\section*{The Horodecki criterion for two qubits}

\textbf{Lecturer.} Alice and Bob each hold one qubit of a pair in the state $\rho$. They measure one pair at a time and keep every outcome. Alice chooses between two measurements $A$ and $A'$, Bob between $B$ and $B'$, and each outcome is $+1$ or $-1$. With $E$ the mean product of the two outcomes, the Clauser--Horne--Shimony--Holt (CHSH) value is
\begin{equation}\label{eq:chsh}
S=E(A,B)+E(A,B')+E(A',B)-E(A',B').
\end{equation}
We want its maximum for a given $\rho$. The Pauli matrices $\sigma_1,\sigma_2,\sigma_3$ belong to the axes $x,y,z$, with $\sigma_3|0\rangle=|0\rangle$, $\sigma_3|1\rangle=-|1\rangle$, $\langle0|\sigma_1|1\rangle=1$ and $\langle0|\sigma_2|1\rangle=-i$. The first factor of a tensor product is Alice's.

\subsection*{Problem 1. The local bound}

In a local model, each pair carries a variable $\lambda$ whose distribution does not depend on the choice of measurements. Given $\lambda$, the two outcomes are independent, and the probabilities on each side do not depend on the choice made on the other. Show that $|S|\le2$.

\textbf{Lecturer (solution).} Let $\alpha,\alpha',\beta,\beta'$ be the mean outcomes of $A,A',B,B'$ at fixed $\lambda$. Each lies in $[-1,1]$. By independence, the CHSH value at this $\lambda$ is $\alpha(\beta+\beta')+\alpha'(\beta-\beta')$, and
\begin{equation}
|\alpha(\beta+\beta')+\alpha'(\beta-\beta')|
\le|\beta+\beta'|+|\beta-\beta'|
=2\max(|\beta|,|\beta'|)\le2 .
\end{equation}
Averaging over $\lambda$ gives $|S|\le2$. We call $|S|>2$ a violation.

\textbf{Student.} But the four terms come from different runs. How can you give them the same $\lambda$?

\textbf{Lecturer.} I give them the same distribution of $\lambda$, which is the first premise. Four averages over one distribution add up to the average of the sum.

\subsection*{Problem 2. The correlation matrix}

A spin measurement along a unit vector $\mathbf a$ has the observable $\mathbf a\cdot\boldsymbol\sigma$. Express $S$ for spin measurements along $\mathbf a,\mathbf a',\mathbf b,\mathbf b'$ through the real matrix
\begin{equation}\label{eq:T}
T_{ij}=\mathrm{Tr}[\rho\,\sigma_i\otimes\sigma_j].
\end{equation}

\textbf{Lecturer (solution).} The sixteen products of $\mathbf 1$ and the Pauli matrices are an orthogonal basis of the Hermitian $4\times4$ matrices, and the square of each has trace 4. Hence
\begin{equation}\label{eq:rho}
\rho=\frac14\Big(\mathbf 1\otimes\mathbf 1+\mathbf r\cdot\boldsymbol\sigma\otimes\mathbf 1+\mathbf 1\otimes\mathbf s\cdot\boldsymbol\sigma+\sum_{ij}T_{ij}\,\sigma_i\otimes\sigma_j\Big),
\end{equation}
where $\mathbf r$ and $\mathbf s$ are the Bloch vectors of the two qubits. The Born rule gives $E=\mathrm{Tr}[\rho\,(\mathbf a\cdot\boldsymbol\sigma)\otimes(\mathbf b\cdot\boldsymbol\sigma)]=\mathbf a\cdot T\mathbf b$. Inserting this in \eqref{eq:chsh},
\begin{equation}\label{eq:ST}
S=\mathbf a\cdot T(\mathbf b+\mathbf b')+\mathbf a'\cdot T(\mathbf b-\mathbf b').
\end{equation}
Reversing both of Alice's vectors reverses $S$, so the maximum of $S$ is also that of $|S|$.

\textbf{Student.} You have lost $\mathbf r$ and $\mathbf s$. Surely it matters whether the qubits are polarised.

\textbf{Lecturer.} They restrict which $T$ is compatible with a positive $\rho$. For given $T$ they drop out, because their terms in \eqref{eq:rho} contain an identity on one side and a spin observable is traceless. Problem 5 admits observables with a trace.

\subsection*{Problem 3. Alice's directions and Bob's opening angle}

Maximise \eqref{eq:ST} over $\mathbf a$, $\mathbf a'$ and the angle between $\mathbf b$ and $\mathbf b'$.

\textbf{Lecturer (solution).} The vectors $\mathbf b+\mathbf b'$ and $\mathbf b-\mathbf b'$ are orthogonal, and their squared lengths add to 4. There are therefore orthonormal vectors $\mathbf e,\mathbf f$ and an angle $0\le\theta\le\pi/2$ with
\begin{equation}\label{eq:bob}
\mathbf b=\cos\theta\,\mathbf e+\sin\theta\,\mathbf f,\qquad
\mathbf b'=\cos\theta\,\mathbf e-\sin\theta\,\mathbf f .
\end{equation}
If the sum or the difference vanishes, choose its direction perpendicular to the other. Conversely, any such $\mathbf e,\mathbf f,\theta$ give two unit vectors, so we may vary these instead. Apply the Cauchy--Schwarz inequality first to each scalar product and then to the two-component vector $(\cos\theta,\sin\theta)$:
\begin{equation}\label{eq:cs}
\begin{aligned}
S&=2\cos\theta\;\mathbf a\cdot T\mathbf e+2\sin\theta\;\mathbf a'\cdot T\mathbf f\\
&\le2\cos\theta\,|T\mathbf e|+2\sin\theta\,|T\mathbf f|
\le2\sqrt{|T\mathbf e|^2+|T\mathbf f|^2}.
\end{aligned}
\end{equation}
Both inequalities become equalities for
\begin{equation}\label{eq:opt}
\mathbf a=\frac{T\mathbf e}{|T\mathbf e|},\qquad
\mathbf a'=\frac{T\mathbf f}{|T\mathbf f|},\qquad
\tan\theta=\frac{|T\mathbf f|}{|T\mathbf e|}.
\end{equation}
If $T\mathbf e$ or $T\mathbf f$ vanishes, the corresponding direction of Alice is arbitrary, and for $T\mathbf e=0$ we take $\theta=\pi/2$.

\textbf{Student.} Alice's directions now depend on Bob's. Isn't that communication?

\textbf{Lecturer.} They depend on his list of two directions, which is agreed beforehand. Equation \eqref{eq:opt} does not involve which of the two he picks in a given run.

\subsection*{Problem 4. The best plane}

Let $u_1\ge u_2\ge u_3$ be the eigenvalues of $U=T^{\mathsf T}T$. Maximise the right side of \eqref{eq:cs} over orthonormal $\mathbf e,\mathbf f$.

\textbf{Student.} That is immediate. We have $|T\mathbf e|^2=\mathbf e\cdot U\mathbf e\le u_1$, and the same for $\mathbf f$, so I get $2\sqrt{2u_1}$.

\textbf{Lecturer (solution).} That is an upper bound, but reaching it needs two orthogonal eigenvectors with eigenvalue $u_1$. To include the orthogonality, complete the basis with $\mathbf g=\mathbf e\times\mathbf f$. The matrix $U$ is real, symmetric and positive semidefinite, and its trace is the same in every orthonormal basis. Therefore
\begin{equation}
|T\mathbf e|^2+|T\mathbf f|^2=\mathrm{Tr}\,U-\mathbf g\cdot U\mathbf g\le\mathrm{Tr}\,U-u_3=u_1+u_2 .
\end{equation}
Equality holds when $\mathbf e$ and $\mathbf f$ are eigenvectors for $u_1$ and $u_2$. The maximum over spin measurements is thus
\begin{equation}\label{eq:hor}
S_{\max}=2\sqrt{u_1+u_2},
\end{equation}
and \eqref{eq:bob} and \eqref{eq:opt} give directions that reach it, with $\tan\theta=\sqrt{u_2/u_1}$ for $T\ne0$.

For this $\mathbf e$, the correlation between spin measurements along $T\mathbf e$ and $\mathbf e$ is $\sqrt{u_1}$. A mean of outcomes $\pm1$ cannot exceed 1, so $u_2\le u_1\le1$. This gives Tsirelson's bound for two qubits, $S_{\max}\le2\sqrt2$.

\textbf{Student.} Your $T$ depends on how each of them draws the axes. The answer should not.

\textbf{Lecturer.} Rotating the axes by $O_A$ and $O_B$ turns $T$ into $O_ATO_B^{\mathsf T}$. Then $U$ becomes $O_BUO_B^{\mathsf T}$, which has the same eigenvalues.

\subsection*{Problem 5. General two-outcome measurements}

\textbf{Student.} I have a counterexample. For $\rho=\mathbf 1/4$ your formula gives zero. But if both of them ignore the qubits and announce $+1$ in every run, they get $S=2$.

\textbf{Lecturer.} Their observable is then the identity, which is no spin measurement, so here is the next problem. A general two-outcome measurement consists of positive semidefinite operators $M_+$ and $M_-$ with sum $\mathbf 1$. Its observable $A=M_+-M_-$ has eigenvalues in $[-1,1]$, and $E(A,B)=\mathrm{Tr}[\rho\,A\otimes B]$. Find the maximum of $S$ over all such measurements.

\textbf{Lecturer (solution).} The two eigenvalues of $A$ form a point in a square with corners $(\pm1,\pm1)$. So $A$ is a convex combination of observables with the same eigenvectors and eigenvalues $\pm1$. Since $S$ is affine in each of the four observables, we can replace them one after another by such corner observables without lowering $S$. A corner observable is either a spin observable or $\pm\mathbf 1$, and its square is $\mathbf 1$.

Now write $S=\mathrm{Tr}[\rho W]$ with $W=A\otimes(B+B')+A'\otimes(B-B')$. For corner observables, $(B+B')^2+(B-B')^2=4$ and $(B\pm B')(B\mp B')=\mp[B,B']$, so
\begin{equation}
W^2=4\,\mathbf 1-[A,A']\otimes[B,B'].
\end{equation}
If any of the four is $\pm\mathbf 1$, one commutator vanishes. Then $W$ has eigenvalues $\pm2$ and $|S|\le2$. Otherwise all four are spin observables and \eqref{eq:hor} applies. Your strategy reaches 2 for every state, so the general maximum is $\max(2,S_{\max})$. This proves the Horodecki criterion:
\begin{equation}\label{eq:crit}
\rho\text{ can violate the CHSH inequality}\iff u_1+u_2>1 .
\end{equation}

\subsection*{Problem 6. The Werner state}

With the singlet $|\Psi^-\rangle=(|01\rangle-|10\rangle)/\sqrt2$ and a visibility $0\le V\le1$, let
\begin{equation}
\rho_W=V\,|\Psi^-\rangle\langle\Psi^-|+\frac{1-V}{4}\,\mathbf 1 .
\end{equation}
For which $V$ is a violation possible?

\textbf{Lecturer (solution).} The operator $\sum_i\sigma_i\otimes\sigma_i$ has eigenvalue $-3$ on the singlet and $+1$ on the three triplet states. The singlet projector is therefore $(\mathbf 1-\sum_i\sigma_i\otimes\sigma_i)/4$, and $\rho_W=(\mathbf 1-V\sum_i\sigma_i\otimes\sigma_i)/4$. Comparison with \eqref{eq:rho} gives $T_{ij}=-V\delta_{ij}$. All three eigenvalues of $U$ equal $V^2$, so
\begin{equation}
S_{\max}=2\sqrt2\,V .
\end{equation}
A violation is possible if and only if $V>1/\sqrt2\approx0.707$.

\textbf{Student.} Then the state is unentangled below that value?

\textbf{Lecturer.} That does not follow. A product state has $T_{ij}=r_is_j$, so $|\mathrm{Tr}\,T|=|\mathbf r\cdot\mathbf s|\le1$. By linearity, every mixture of product states obeys the same bound. Here each of the three diagonal elements of $T$ equals $-V$, so the state is entangled for $V>1/3$. For $1/3<V\le1/\sqrt2$ it is entangled and yet satisfies the CHSH inequality for all the measurements of Problem 5.

\subsection*{Problem 7. The dephased Bell state}

Find $S_{\max}$ and the best directions for
\begin{equation}\label{eq:deph}
\rho_c=\frac12\Big(|00\rangle\langle00|+|11\rangle\langle11|+c\,e^{-i\varphi}|00\rangle\langle11|+c\,e^{i\varphi}|11\rangle\langle00|\Big),
\end{equation}
with coherence $0\le c\le1$. At $c=1$ this is the Bell state $(|00\rangle+e^{i\varphi}|11\rangle)/\sqrt2$.

\textbf{Lecturer (solution).} The two $z$ outcomes agree, so $T_{33}=1$. An operator with one $\sigma_3$ and one transverse Pauli matrix flips a single qubit and leads out of the span of $|00\rangle$ and $|11\rangle$, so its mean vanishes. The matrix element $\langle00|\sigma_i\otimes\sigma_j|11\rangle$ is $1$ for $ij=11$, $-1$ for $ij=22$, and $-i$ for $ij=12$ and $21$. Equation \eqref{eq:T} then gives
\begin{equation}
T=\begin{pmatrix}c\cos\varphi&c\sin\varphi&0\\c\sin\varphi&-c\cos\varphi&0\\0&0&1\end{pmatrix},\qquad
U=\mathrm{diag}(c^2,c^2,1).
\end{equation}
Hence $u_1=1$, $u_2=c^2$ and
\begin{equation}\label{eq:Sc}
S_{\max}=2\sqrt{1+c^2}.
\end{equation}
Take $\mathbf e=\hat{\mathbf z}$ and $\mathbf f=\hat{\mathbf x}$. By \eqref{eq:opt}, Alice measures along $\mathbf a=\hat{\mathbf z}$ and $\mathbf a'=(\cos\varphi,\sin\varphi,0)$. With Bob's directions at angles $\pm\theta$ from the $z$ axis,
\begin{equation}\label{eq:Stheta}
S(\theta)=2(\cos\theta+c\sin\theta),
\end{equation}
which is largest at $\tan\theta=c$.

\textbf{Student.} So any $c>0$ gives a violation, while the Werner state has a threshold? I keep the angle $\theta=\pi/4$ that is best for the Bell state, and \eqref{eq:Stheta} gives me
\begin{equation}\label{eq:fix}
S_{\mathrm{fix}}=\sqrt2\,(1+c).
\end{equation}
That is no violation for $c\le\sqrt2-1\approx0.414$.

\textbf{Lecturer.} Your threshold belongs to your angle. White noise shrinks all three eigenvalues of $U$, whereas dephasing leaves $u_1=1$, so any positive $u_2$ satisfies \eqref{eq:crit}. Bob uses this by closing his two directions towards $z$ as $c$ falls. The margin he obtains is
\begin{equation}\label{eq:margin}
S_{\max}-2=\frac{2c^2}{1+\sqrt{1+c^2}}\le c^2 ,
\end{equation}
so it vanishes quadratically. At $c=0$ the state \eqref{eq:deph} is a mixture of two product states.

\subsection*{Problem 8. Dephasing by nuclear spins}

Model two defect spins in a semiconductor as follows. Each qubit consists of two levels $|0\rangle$ and $|1\rangle$ of a spin component $J_z$, with eigenvalues $m$ and $m-1$. The defects couple to separate finite sets $K_1$ and $K_2$ of spin-$1/2$ nuclei. In the frame rotating at the qubit frequencies, take
\begin{equation}
H=\hbar J_z^{(1)}\sum_{k\in K_1}\kappa_kI_k+\hbar J_z^{(2)}\sum_{k\in K_2}\kappa_kI_k .
\end{equation}
Here $I_k$ is the $z$ component of nuclear spin $k$, with eigenvalues $\mu_k=\pm1/2$, and the couplings $\kappa_k>0$ are angular frequencies. At $t=0$ the pair is in the state $(|00\rangle+|11\rangle)/\sqrt2$, and the nuclei are maximally mixed and uncorrelated with it. The measurements at time $t$ are instantaneous and free of error, and the nuclei are not read. Find $S_{\max}(t)$, and bound the time $t_*$ at which it first falls to a prescribed value $S_*$ between 2 and $2\sqrt2$.

\textbf{Lecturer (solution).} The Hamiltonian conserves every $\mu_k$ and both $J_z$. In a given nuclear configuration, the energy of $|00\rangle$ exceeds that of $|11\rangle$ by $\hbar\sum_k\kappa_k\mu_k$, whatever $m$ is; the sum runs over both sets. The pair is then a Bell state with phase $t\sum_k\kappa_k\mu_k$. The $\mu_k$ are independent and take their two values with equal probability, so the average over configurations has the form \eqref{eq:deph} with
\begin{equation}
c\,e^{i\varphi}=\prod_k\frac{e^{i\kappa_kt/2}+e^{-i\kappa_kt/2}}{2}=\prod_k\cos\frac{\kappa_kt}{2}.
\end{equation}
A negative product corresponds to $\varphi=\pi$. From \eqref{eq:Sc},
\begin{equation}\label{eq:St}
S_{\max}(t)=2\sqrt{1+\prod_k\cos^2\frac{\kappa_kt}{2}} .
\end{equation}

\textbf{Student.} But in each configuration the pair is a Bell state and gives $2\sqrt2$. How can the average give less?

\textbf{Lecturer.} Each configuration needs its own $\mathbf a'$, turned to its own phase. Since the nuclei are not read, one set of directions must serve all configurations. We have to average first and maximise afterwards.

The coherence vanishes at the isolated times when one of the cosines does, first at $t_0=\pi/\kappa_{\max}$, where $\kappa_{\max}$ is the largest coupling. Between $0$ and $t_0$ every factor is positive and decreasing. So $t_*$ is the single root in this interval of
\begin{equation}\label{eq:cstar}
c(t_*)=c_*,\qquad c_*=\sqrt{S_*^2/4-1}.
\end{equation}
Integrating $\tan x\ge x$ from zero gives $\ln\cos x\le-x^2/2$ for $0\le x<\pi/2$. Applied to each factor, this yields $c(t)\le e^{-t^2/\tau^2}$ for $t<t_0$, and therefore
\begin{equation}\label{eq:bound}
t_*\le\tau\sqrt{\ln(1/c_*)},\qquad \frac1{\tau^2}=\frac18\sum_k\kappa_k^2 .
\end{equation}

\subsection*{Problem 9. Two model pairs}

Require $S_*=2.1$ and use the model of Problem 8. All numbers of nuclei and all couplings below are assumed, so the resulting times belong to the models.

(a) Model two donors in silicon by $m=1/2$, each coupled to an assumed $N=100$ nuclei with equal assumed couplings $\kappa/2\pi=10$ kHz. Find $t_*$.

(b) Model two nitrogen-vacancy (NV) centres in diamond by the levels $0$ and $-1$, so that $m=0$, each coupled to three nuclei. The assumed couplings $\kappa_k/2\pi$ are 100, 60 and 40 kHz for the first centre and 80, 50 and 30 kHz for the second. Find $t_*$, and compare the best directions with the fixed angle $\theta=\pi/4$.

\textbf{Lecturer (solution).} By \eqref{eq:cstar}, both pairs need a coherence of at least $c_*=0.320$. In (a) we have $c=\cos^{2N}(\kappa t/2)$, which we can invert:
\begin{equation}
t_*=\frac2\kappa\arccos\big(c_*^{1/(2N)}\big).
\end{equation}
This gives 3.394 $\mu$s, below the bound of 3.397 $\mu$s from \eqref{eq:bound}.

In (b) the first zero of the coherence is at $t_0=5\,\mu$s, and $\tau=2.85\,\mu$s. Solving \eqref{eq:cstar} numerically with the six cosines gives $t_*=2.88\,\mu$s, below the bound of 3.04 $\mu$s. Equations \eqref{eq:St} and \eqref{eq:fix}, with the best angle $\theta=\arctan c$, give the following values.

\begin{center}
\begin{tabular}{ccccc}
$t$ ($\mu$s) & $c$ & $\theta$ (rad) & $S_{\max}$ & $S_{\mathrm{fix}}$\\
\hline
1 & 0.883 & 0.723 & 2.668 & 2.663\\
2 & 0.596 & 0.538 & 2.329 & 2.258\\
3 & 0.288 & 0.280 & 2.081 & 1.821\\
4 & 0.080 & 0.079 & 2.006 & 1.527
\end{tabular}
\end{center}

\textbf{Student.} With my fixed angle the NV pair stops violating at 2.57 $\mu$s, when $c$ reaches $\sqrt2-1$. At 3 $\mu$s I would find $S=1.821$ and conclude that the nuclei had removed the nonlocality.

\textbf{Lecturer.} The same state gives $S=2.081$ once Bob closes his angle to $\theta=0.280$ rad. With $\tan\theta=c(t)$, the model NV pair violates the CHSH inequality at every time before $t_0=5\,\mu$s, with the margin \eqref{eq:margin}. It reaches the required $S_*=2.1$ up to $t_*=2.88\,\mu$s, and by Problem 5 no choice of two-outcome measurements reaches that value between $t_*$ and $t_0$.

The CHSH value $S$ of the model NV pair is plotted against time up to $t_0$, with the six assumed couplings of (b), for the best angle and for your fixed angle $\theta=\pi/4$. Both curves start at $2\sqrt2$, but yours crosses the local bound at 2.57 $\mu$s. The curve of $S_{\max}$ falls through $S_*=2.1$ at $t_*=2.88\,\mu$s and then flattens towards 2, which it reaches only at $t_0$.

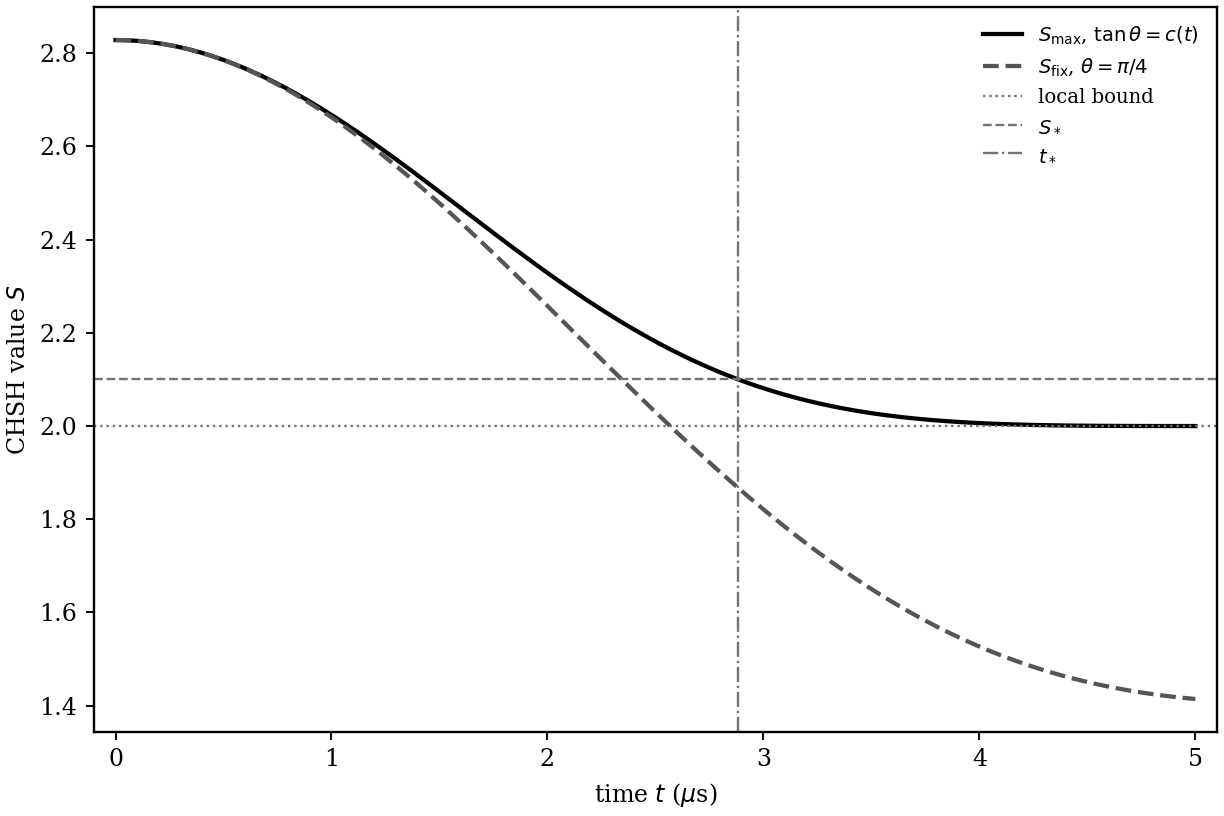

